Dear colleague,

By the induction time $t_i$ of a photopolymer film I mean the time from the start of exposure to the first moment at which the concentration of dissolved oxygen reaches zero somewhere in the film. The film I consider is an acid-free negative resist that crosslinks by radical chain growth, with its free surface open to air or to another gas containing oxygen. Five premises fix $t_i$ in terms of the quantities you control.

## Premises

1. **Geometry.** The film occupies $0<z<d$, with the substrate at $z=0$ and the free surface at $z=d$. It is at rest and its thickness is constant. Film and illumination are laterally uniform, so the molar concentration of dissolved oxygen is a function $C(z,t)$ of height and time.

2. **Transport.** The oxygen flux obeys Fick's law, $j=-D_{\mathrm{ox}}\,\partial C/\partial z$, with a constant diffusion coefficient $D_{\mathrm{ox}}$. The substrate is impermeable.

3. **Gas.** The gas has total pressure $P$ and oxygen mole fraction $x>0$, and the flow maintains this composition right up to the film. The surface is in equilibrium with the gas according to Henry's law, so its oxygen concentration is $C_0=HxP$, where $H$ is a constant solubility coefficient. Before exposure the film has come to equilibrium with the same gas in the dark.

4. **Radical generation.** Light of intensity $I$ and vacuum wavelength $\lambda$ is switched on at $t=0$. I take both $I$ and the absorption coefficient $\alpha$ of the initiator (defined with the natural logarithm) to be the same at all heights and at all later times. Each absorbed photon yields on average $\Phi$ radicals.

5. **Scavenging.** Wherever $C>0$, each radical is captured at once by one oxygen molecule. The product starts no chain and neither releases oxygen nor takes up any more. No other reaction consumes oxygen.

By premise 4 the initiator absorbs the power $\alpha I$ per unit volume. A mole of photons carries the energy $N_Ahc/\lambda$, where $N_A$ is the Avogadro constant, $h$ the Planck constant and $c$ the speed of light. The molar rate of radical generation per unit volume is therefore

$$R_i=\kappa I,\qquad \kappa=\frac{\Phi\alpha\lambda}{N_Ahc}. \tag{1}$$

By premise 5, $R_i$ is also the rate at which oxygen is consumed, whatever the value of $C$, as long as that value is positive. The same premise holds off chain growth wherever oxygen remains, so no crosslinking takes place before $t_i$.

## The oxygen balance

The oxygen in a thin slice of the film changes through the difference of the fluxes across its two faces and through scavenging: $\partial C/\partial t=-\partial j/\partial z-R_i$. Before $t_i$ the concentration is positive throughout, and the sink acts at every height. Inserting Fick's law gives

$$\frac{\partial C}{\partial t}=D_{\mathrm{ox}}\frac{\partial^2C}{\partial z^2}-R_i,\qquad 0<t<t_i, \tag{2}$$

and premises 2 and 3 supply the conditions

$$\frac{\partial C}{\partial z}(0,t)=0,\qquad C(d,t)=C_0,\qquad C(z,0)=C_0.$$

I shall solve this linear problem for all $t>0$ and look for the first zero of its solution. Up to that zero the solution describes the film, and its time is $t_i$.

Introduce a scaled height, a scaled time and a scaled oxygen deficit $w$ by

$$\xi=\frac zd,\qquad \tau=\frac{D_{\mathrm{ox}}t}{d^2},\qquad C=C_0-\frac{R_id^2}{D_{\mathrm{ox}}}\,w(\xi,\tau).$$

With subscripts $\xi$ and $\tau$ denoting partial derivatives, we have $\partial C/\partial t=-R_iw_\tau$ and $D_{\mathrm{ox}}\,\partial^2C/\partial z^2=-R_iw_{\xi\xi}$. Dividing (2) by $-R_i$ leaves a problem without parameters:

$$w_\tau=w_{\xi\xi}+1,\qquad w_\xi(0,\tau)=0,\qquad w(1,\tau)=0,\qquad w(\xi,0)=0. \tag{3}$$

The parameters return in a single dimensionless group when we convert back to concentration:

$$\frac{C}{C_0}=1-2\Lambda w,\qquad \Lambda=\frac{R_id^2}{2D_{\mathrm{ox}}C_0}. \tag{4}$$

Thus $\Lambda$ is the ratio of the diffusion time $d^2/(2D_{\mathrm{ox}})$ to the time

$$t_0=\frac{C_0}{R_i}$$

in which scavenging would use up the initial oxygen if none were resupplied.

## Solution by cosine modes

The time-independent solution of the differential equation in (3) satisfies $w_{\xi\xi}=-1$. One integration, with zero slope at the substrate, gives $w_\xi=-\xi$. A second, with zero value at the surface, gives $(1-\xi^2)/2$. Write

$$w=\frac{1-\xi^2}{2}-v(\xi,\tau).$$

The remainder $v$ obeys the source-free diffusion equation $v_\tau=v_{\xi\xi}$, with $v_\xi(0,\tau)=0$, $v(1,\tau)=0$ and the initial value $(1-\xi^2)/2$.

The separated solutions with zero slope at $\xi=0$ are $\cos(k\xi)\,e^{-k^2\tau}$. They vanish at $\xi=1$ when $\cos k=0$, which selects

$$k_n=\frac{(2n+1)\pi}{2},\qquad \sin k_n=(-1)^n,\qquad n=0,1,2,\dots$$

The functions $\cos k_n\xi$ are the eigenfunctions of a regular Sturm–Liouville problem, so they are orthogonal and complete on $0<\xi<1$. The square of each integrates to $1/2$. The expansion coefficients of the initial value of $v$ are therefore

$$a_n=2\int_0^1\frac{1-\xi^2}{2}\cos k_n\xi\,d\xi=\frac{2}{k_n}\int_0^1\xi\sin k_n\xi\,d\xi .$$

Here I have integrated by parts; the boundary term vanishes because $\sin k_n\xi$ is zero at the lower limit and $1-\xi^2$ at the upper one. A second integration by parts gives

$$a_n=\frac{2}{k_n}\left[-\frac{\xi\cos k_n\xi}{k_n}+\frac{\sin k_n\xi}{k_n^2}\right]_0^1=\frac{2(-1)^n}{k_n^3}.$$

Each mode decays with its own exponential, and the deficit is

$$w(\xi,\tau)=\frac{1-\xi^2}{2}-\sum_{n=0}^\infty\frac{2(-1)^n}{k_n^3}\cos(k_n\xi)\,e^{-k_n^2\tau}. \tag{5}$$

This series and its first derivative in $\xi$ converge uniformly for $\tau\ge0$, because their terms are bounded by $2/k_n^3$ and $2/k_n^2$. For $\tau>0$ the exponentials permit termwise differentiation to any order. Hence (5) satisfies the equation and all three conditions in (3).

## Where the oxygen vanishes first

To locate the first zero I use the strong maximum principle for the source-free diffusion equation on an interval. It applies to bounded solutions that take their initial and boundary values continuously, apart from possible jumps at the corners where the two meet. If those values are nowhere negative, the solution is nowhere negative. If in addition they are positive on part of the initial line, or on a boundary for all $\tau>0$, the solution is strictly positive in the interior for $\tau>0$.

Apply this to $g=-w_\xi$ on $0<\xi<1$. Differentiating (3) removes the constant source, so $g$ obeys the source-free equation. It is zero initially and zero at the substrate. At the surface, (5) gives

$$g(1,\tau)=1-\sum_{n=0}^\infty\frac{2}{k_n^2}e^{-k_n^2\tau}.$$

Euler's sum $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$ implies $\sum_{n\ge0}2/k_n^2=1$, so $g(1,\tau)>0$ for $\tau>0$. The maximum principle then makes $g$ positive inside the film. The deficit decreases strictly from the substrate to the surface, and at each instant of the exposure the oxygen concentration is lowest at the substrate. If it reaches zero, it does so there first.

Next consider the rate at which the deficit grows:

$$S(\xi,\tau)=w_\tau=\sum_{n=0}^\infty\frac{2(-1)^n}{k_n}\cos(k_n\xi)\,e^{-k_n^2\tau}. \tag{6}$$

Since $2\int_0^1\cos k_n\xi\,d\xi=2(-1)^n/k_n$, these are the expansion coefficients of the constant $1$. The cosines are even, so $S$ extends to $-1<\xi<1$ as the bounded solution of the source-free equation that starts from $1$ and is held at $0$ at both ends. The substrate is now an interior point.

The maximum principle applied to $S$ and to $1-S$ gives $0<S<1$ for $\tau>0$. For any $\delta>0$, the difference $S(\xi,\tau)-S(\xi,\tau+\delta)$ also solves the source-free equation. It vanishes at the ends and starts from the positive value $1-S(\xi,\delta)$, so it too is positive. We have thus shown that

$$0<S(0,\tau)<1,\qquad S(0,\tau)\ \text{decreases strictly with}\ \tau. \tag{7}$$

The oxygen at the substrate therefore falls throughout the induction period, at the rate $R_iS(0,\tau)$, which starts at $R_i$ and slows as time passes.

## The induction time

Set $\xi=0$ in (5), define $F(\tau)=2w(0,\tau)$, and use $4/k_n^3=32/[\pi^3(2n+1)^3]$:

$$F(\tau)=1-\frac{32}{\pi^3}\sum_{n=0}^\infty\frac{(-1)^n}{(2n+1)^3}\,e^{-(2n+1)^2\pi^2\tau/4}.$$

The initial condition gives $F(0)=0$, and the decay of the exponentials gives $F\to1$ as $\tau\to\infty$. In between, $F$ is continuous and, by (7), strictly increasing.

According to (4), the concentration at the substrate is $C_0[1-\Lambda F(\tau)]$. It vanishes at the scaled time $\tau_i=D_{\mathrm{ox}}t_i/d^2$ for which $F(\tau_i)=1/\Lambda$. In the original variables, **the induction time is the solution of**

$$\boxed{\;\frac{2D_{\mathrm{ox}}C_0}{R_id^2}=1-\frac{32}{\pi^3}\sum_{n=0}^\infty\frac{(-1)^n}{(2n+1)^3}\exp\!\left[-\frac{(2n+1)^2\pi^2D_{\mathrm{ox}}t_i}{4d^2}\right]\;} \tag{8}$$

under premises 1 to 5.

Because $F$ takes each value between $0$ and $1$ once, (8) has a unique solution when $\Lambda>1$ and no finite solution when $\Lambda\le1$. In the second case the concentration at the substrate stays positive and tends to $C_0(1-\Lambda)$. Resupply then keeps up with scavenging, and the model film does not crosslink however long you expose it.

You can cross the threshold $\Lambda=1$ by changing the intensity, the gas or the thickness. Inserting $R_i=\kappa I$ and $C_0=HxP$ in (4) gives $\Lambda=I/I_c=x_c/x=(d/d_c)^2$, where

$$I_c=\frac{2D_{\mathrm{ox}}C_0}{\kappa d^2},\qquad x_c=\frac{R_id^2}{2D_{\mathrm{ox}}HP},\qquad d_c=\sqrt{\frac{2D_{\mathrm{ox}}C_0}{R_i}}. \tag{9}$$

A finite induction time requires $I>I_c$, or equivalently $x<x_c$, or equivalently $d>d_c$.

## The fast-exposure limit

As $\Lambda\to\infty$, the equation $F(\tau_i)=1/\Lambda$ forces $\tau_i\to0$. To bound $F$ at short times I rewrite it by means of the Laplace transform $W(\xi,p)=\int_0^\infty w\,e^{-p\tau}d\tau$, with $p>0$. Since $w$ starts from zero, (3) becomes

$$pW=W_{\xi\xi}+\frac1p,\qquad W_\xi(0,p)=0,\qquad W(1,p)=0.$$

A particular solution is $1/p^2$, and the homogeneous solution with zero slope at the substrate is $\cosh(\sqrt p\,\xi)$. The combination that vanishes at the surface is

$$W=\frac{1}{p^2}\left[1-\frac{\cosh(\sqrt p\,\xi)}{\cosh\sqrt p}\right].$$

At $\xi=0$, expand $1/\cosh\sqrt p=2e^{-\sqrt p}/(1+e^{-2\sqrt p})$ as a geometric series:

$$W(0,p)=\frac1{p^2}-\frac{2}{p^2}\sum_{m=0}^\infty(-1)^m e^{-(2m+1)\sqrt p}.$$

For $a>0$, the function $e^{-a\sqrt p}/p$ is the transform of $\operatorname{erfc}[a/(2\sqrt\tau)]$, where erfc is the complementary error function. A further factor $1/p$ corresponds to integration over time. The functions so obtained are positive and the sum of their transforms converges, which justifies inverting term by term:

$$w(0,\tau)=\tau-2\sum_{m=0}^\infty(-1)^m\int_0^\tau\operatorname{erfc}\!\left(\frac{2m+1}{2\sqrt u}\right)du. \tag{10}$$

The integrals decrease to zero with increasing $m$, so the alternating sum lies between zero and its first term. The integrand of that term increases with $u$, so the term is smaller than $\tau$ times the integrand at $u=\tau$. It follows that

$$0<1-\frac{w(0,\tau)}{\tau}<2\operatorname{erfc}\!\left(\frac{1}{2\sqrt\tau}\right).$$

At the induction time, $w(0,\tau_i)=1/(2\Lambda)=D_{\mathrm{ox}}t_0/d^2$, and hence $w(0,\tau_i)/\tau_i=t_0/t_i$. The inequality becomes

$$0<1-\frac{t_0}{t_i}<2\operatorname{erfc}\!\left(\frac{d}{2\sqrt{D_{\mathrm{ox}}t_i}}\right). \tag{11}$$

The right side tends to zero as $\tau_i\to0$. The ratio $t_i/t_0$ therefore tends to $1$, and **the fast-exposure limit is**

$$t_i\simeq\frac{C_0}{R_i}\qquad(\Lambda\to\infty). \tag{12}$$

Thickness and diffusion coefficient have dropped out: in this limit the diffusion length $\sqrt{D_{\mathrm{ox}}t_i}$ is a vanishing fraction of $d$, and the bottom of the film uses up its own initial oxygen. At any finite $\Lambda>1$, the left inequality in (11) shows that $t_i$ is longer than $C_0/R_i$.

## The approach to threshold

As $\Lambda$ falls towards $1$, the root $\tau_i$ grows without bound. Factoring the slowest exponential out of (8) gives

$$1-\frac1\Lambda=\frac{32}{\pi^3}e^{-\pi^2\tau_i/4}(1-\rho),\qquad \rho=\frac{e^{-2\pi^2\tau_i}}{3^3}-\frac{e^{-6\pi^2\tau_i}}{5^3}+\cdots$$

The series for $\rho$ alternates with decreasing terms, so $0<\rho<e^{-2\pi^2\tau_i}/27$. Taking logarithms and restoring the units, we obtain

$$t_i=t_1+\frac{4d^2}{\pi^2D_{\mathrm{ox}}}\ln(1-\rho),\qquad t_1=\frac{4d^2}{\pi^2D_{\mathrm{ox}}}\ln\frac{32\Lambda}{\pi^3(\Lambda-1)}. \tag{13}$$

The term containing $\rho$ is negative. Together with (11), this brackets the root of (8) for every $\Lambda>1$:

$$t_0<t_i<t_1.$$

At fixed $d$ and $D_{\mathrm{ox}}$, the difference $t_1-t_i$ vanishes as $\Lambda\to1$, because $\rho\to0$. The induction time thus diverges logarithmically in $\Lambda-1$ at threshold.

The bracket $t_0<t_i<t_1$ is plotted below, with the root of (8) and both bounds divided by $t_0$, so that they depend on $\Lambda$ alone. The upper bound follows the steep rise of $t_i$ towards threshold and is indistinguishable from it for $\Lambda$ below about 2. At larger $\Lambda$ the two separate, and beyond about 8 the induction time has practically settled on its fast-exposure value $t_0$.

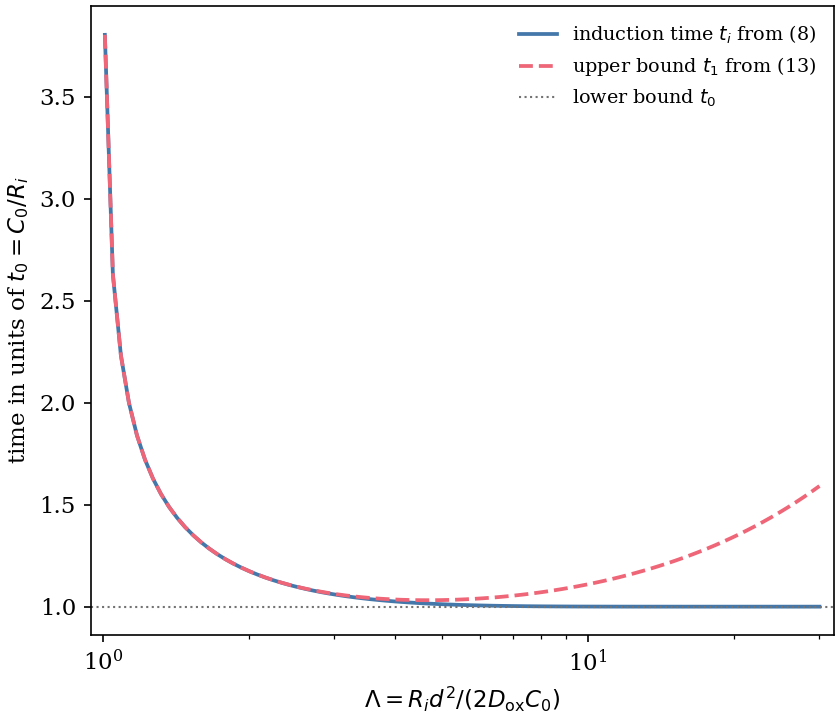

## Consequences for your exposures

The dose delivered during the induction period is $E_i=It_i$. Its fast-exposure value, $E_0=It_0=C_0/\kappa$, is independent of the intensity. Since $w$ is the time integral of $S$,

$$\frac{E_0}{E_i}=\frac{t_0}{t_i}=\frac{1}{\tau_i}\int_0^{\tau_i}S(0,\tau)\,d\tau. \tag{14}$$

The right side is the average of a decreasing function, by (7), so it rises as $\tau_i$ falls, that is, as $\Lambda$ rises. Three consequences follow, each with the other parameters held fixed.

- Raising the intensity lowers the induction dose, from arbitrarily large values just above $I_c$ towards $E_0$. Equal doses at different intensities are therefore not equivalent.
- Thickening the film shortens the induction time towards $C_0/R_i$, since it raises $\Lambda$ and leaves $t_0$ unchanged.
- Lowering the oxygen fraction shortens the induction time more than proportionally, since $t_0$ is proportional to $x$ and $t_i/t_0$ falls as well.

Dividing $I_c$ in (9) by $E_0$ eliminates both $C_0$ and $\kappa$ and leaves $D_{\mathrm{ox}}=I_cd^2/(2E_0)$. You can thus obtain the diffusion coefficient from the threshold intensity, the limiting dose and the thickness, without knowing the solubility or the radical yield.

The function $S$ also tells you how long to purge in order to approach the initial state of premise 3. Let the film be in equilibrium with air, at concentration $C_a>C_0$, and let the gas be switched abruptly in the dark. The ratio $(C-C_0)/(C_a-C_0)$ then obeys the source-free equation with the same initial and boundary values as $S$, and so equals $S$. At the substrate, (6) is an alternating series with decreasing terms, which gives $S(0,\tau)<(4/\pi)e^{-\pi^2\tau/4}$. The excess concentration there is below a chosen small fraction $\varepsilon$ of $C_0$ once the purge has lasted

$$t_p=\frac{4d^2}{\pi^2D_{\mathrm{ox}}}\ln\frac{4(C_a-C_0)}{\pi\varepsilon C_0}. \tag{15}$$

## An acrylate film under reduced-oxygen nitrogen

Take a model acrylate film of thickness 5 μm, exposed at a wavelength of 365 nm and an intensity of 10 mW/cm², under a total gas pressure of 10⁵ Pa. I assume the following round parameters, so the results belong to this model and not to a particular resin:

- an oxygen diffusion coefficient $D_{\mathrm{ox}}$ of 2 × 10⁻¹¹ m²/s;
- a solubility coefficient $H$ of 5 × 10⁻⁵ mol/(m³ Pa);
- an initiator absorption coefficient $\alpha$ of 20 cm⁻¹;
- a yield $\Phi$ of 0.5 radicals per absorbed photon.

Equation (1) gives $R_i$ = 0.305 mol/(m³ s), and the time scale $d^2/D_{\mathrm{ox}}$ is 1.25 s. By (9), the threshold oxygen fraction is $x_c$ = 3.81 %. In air, taken to contain 21 % oxygen, $\Lambda$ = 0.182. This is below $1$: the oxygen at the substrate falls from 1.05 mol/m³ towards 0.859 mol/m³, and the induction period does not end.

Now flow nitrogen containing 2 % oxygen over the film. By (15), a purge of 3.60 s brings the excess oxygen at the substrate below 1 % of the new equilibrium concentration, $C_0$ = 0.100 mol/m³. For the equilibrated film $\Lambda$ = 1.91, and solving (8) gives $\tau_i$ = 0.314, or

**$t_i$ = 0.392 s, at an induction dose of 3.92 mJ/cm².**

This is 20 % longer than the fast-exposure value of 0.328 s, while the upper bound $t_1$ exceeds it by 0.038 ms. The table follows the same film and exposure through four settings of your gas mixer.

| $x$ (%) | $\Lambda$ | $t_0$ (s) | $t_i$ from (8) (s) | $t_1$ (s) | $E_i$ (mJ/cm²) |
|---|---|---|---|---|---|
| 0.5 | 7.63 | 0.0819 | 0.0821 | 0.0872 | 0.821 |
| 1 | 3.81 | 0.1639 | 0.1687 | 0.1700 | 1.69 |
| 2 | 1.91 | 0.3277 | 0.3924 | 0.3925 | 3.92 |
| 3.5 | 1.09 | 0.5736 | 1.2811 | 1.2811 | 12.8 |

At 0.5 % oxygen, $C_0/R_i$ falls short of the induction time by 0.20 %, within the bound of 1.2 % set by (11). At 3.5 % oxygen, resupply through the free surface makes the induction time 2.23 times as long as $C_0/R_i$.